\section*{Silylated layer growth in a phenolic resist}

\subsection*{Problem}

A model phenolic resist film of thickness $H=500\ \mathrm{nm}$ is immersed in a liquid aminosiloxane at time $t=0$. The reagent diffuses through the layer already silylated and reacts at a sharp front with the phenolic sites below it. The model uses these assumed parameters:

\begin{itemize}
\item site density per unswollen volume, $N=5\ \mathrm{nm^{-3}}$;
\item reagent concentration just inside the outer surface, $C^*=0.05\ \mathrm{nm^{-3}}$;
\item reagent diffusivity in the silylated layer, $D=40000\ \mathrm{nm^2\,s^{-1}}$;
\item front reaction velocity, $k=800\ \mathrm{nm\,s^{-1}}$;
\item thickness expansion factor, $s=1.5$.
\end{itemize}

(a) Find the consumed resist depth $x$ and the silylated thickness $h$ after $60\ \mathrm{s}$.

(b) Find the time needed for $h=300\ \mathrm{nm}$.

\subsection*{Premises}

The depth $x$ is measured in unswollen resist. The film expands along its normal alone, so $h=sx$. Each site consumes one reagent molecule, and $C^*$, $D$ and $k$ are constant. Transport is quasi-steady, and reagent dissolved in the layer is neglected in the balance. Per unit area, the dissolved amount is at most $C^*sx$, while the reacted amount is $Nx$. Their ratio is therefore at most $sC^*/N=0.0150$.

\subsection*{Derivation}

In the quasi-steady state the concentration falls linearly from $C^*$ at the outer surface to $C_i$ at the front. The diffusive flux $J$ equals the reaction rate per unit area:
\begin{equation}
J=\frac{D(C^*-C_i)}{sx}=kC_i .
\end{equation}
Eliminating $C_i$ gives
\begin{equation}
J=\frac{C^*}{sx/D+1/k}.
\end{equation}
Advancing the front by $dx$ consumes $N\,dx$ molecules per unit area, so $N\,dx/dt=J$. Separating variables and integrating from $x=0$ at $t=0$ gives
\begin{equation}
N\left(\frac{s x^2}{2D}+\frac{x}{k}\right)=C^*t .
\end{equation}
The positive root of this quadratic is
\begin{equation}
x=\frac{D}{sk}\left(\sqrt{1+B}-1\right),\qquad
B=\frac{2sk^2C^*t}{ND}.
\end{equation}

\subsection*{Solution}

\textbf{(a)} The dimensionless group is
\begin{equation}
B=\frac{2(1.5)(800\ \mathrm{nm\,s^{-1}})^2(0.05\ \mathrm{nm^{-3}})(60\ \mathrm{s})}
{(5\ \mathrm{nm^{-3}})(40000\ \mathrm{nm^2\,s^{-1}})}=28.8.
\end{equation}
The consumed depth is then
\begin{equation}
x=\frac{40000\ \mathrm{nm^2\,s^{-1}}}{(1.5)(800\ \mathrm{nm\,s^{-1}})}
\left(\sqrt{1+28.8}-1\right)=149\ \mathrm{nm},
\end{equation}
and the silylated thickness is $h=sx=223\ \mathrm{nm}$. The outer surface has risen by $h-x=74.3\ \mathrm{nm}$.

\textbf{(b)} Putting $x=h/s$ into the growth law gives
\begin{equation}
t=\frac{N}{sC^*}\left(\frac{h^2}{2D}+\frac{h}{k}\right).
\end{equation}
The prefactor is
\begin{equation}
\frac{N}{sC^*}=\frac{5\ \mathrm{nm^{-3}}}{(1.5)(0.05\ \mathrm{nm^{-3}})}=66.7.
\end{equation}
The two contributions are
\begin{align}
t_D&=66.7\,\frac{(300\ \mathrm{nm})^2}{2(40000\ \mathrm{nm^2\,s^{-1}})}
=75\ \mathrm{s},\\
t_k&=66.7\,\frac{300\ \mathrm{nm}}{800\ \mathrm{nm\,s^{-1}}}
=25\ \mathrm{s}.
\end{align}
The required time is $t=t_D+t_k=100\ \mathrm{s}$, and the diffusion term is the larger contribution. The consumed depth is $h/s=200\ \mathrm{nm}$, less than $H$, so the front is still inside the film.

The silylated thickness $h$ is plotted against time for the assumed values of $N$, $C^*$, $D$, $k$ and $s$, together with the reaction limit $h=skC^*t/N$ and the diffusion limit $h=\sqrt{2sDC^*t/N}$. The full growth law follows the reaction limit at early times and bends over towards the diffusion limit later, staying below both. The two limits cross at $h=2D/k=100\ \mathrm{nm}$.

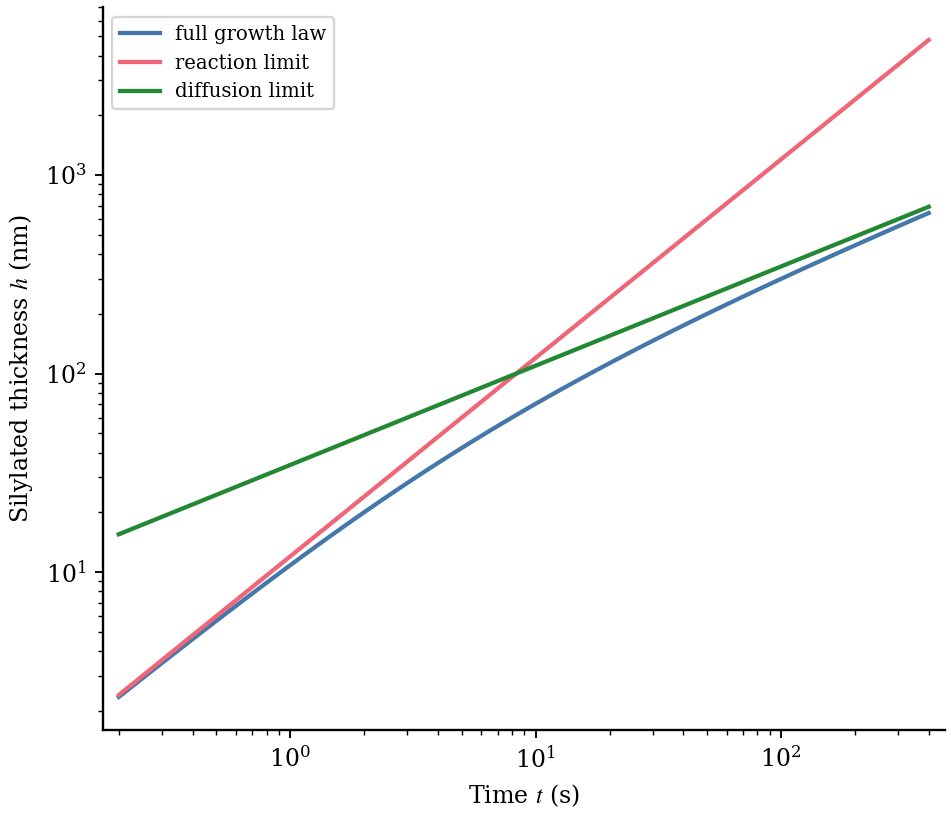

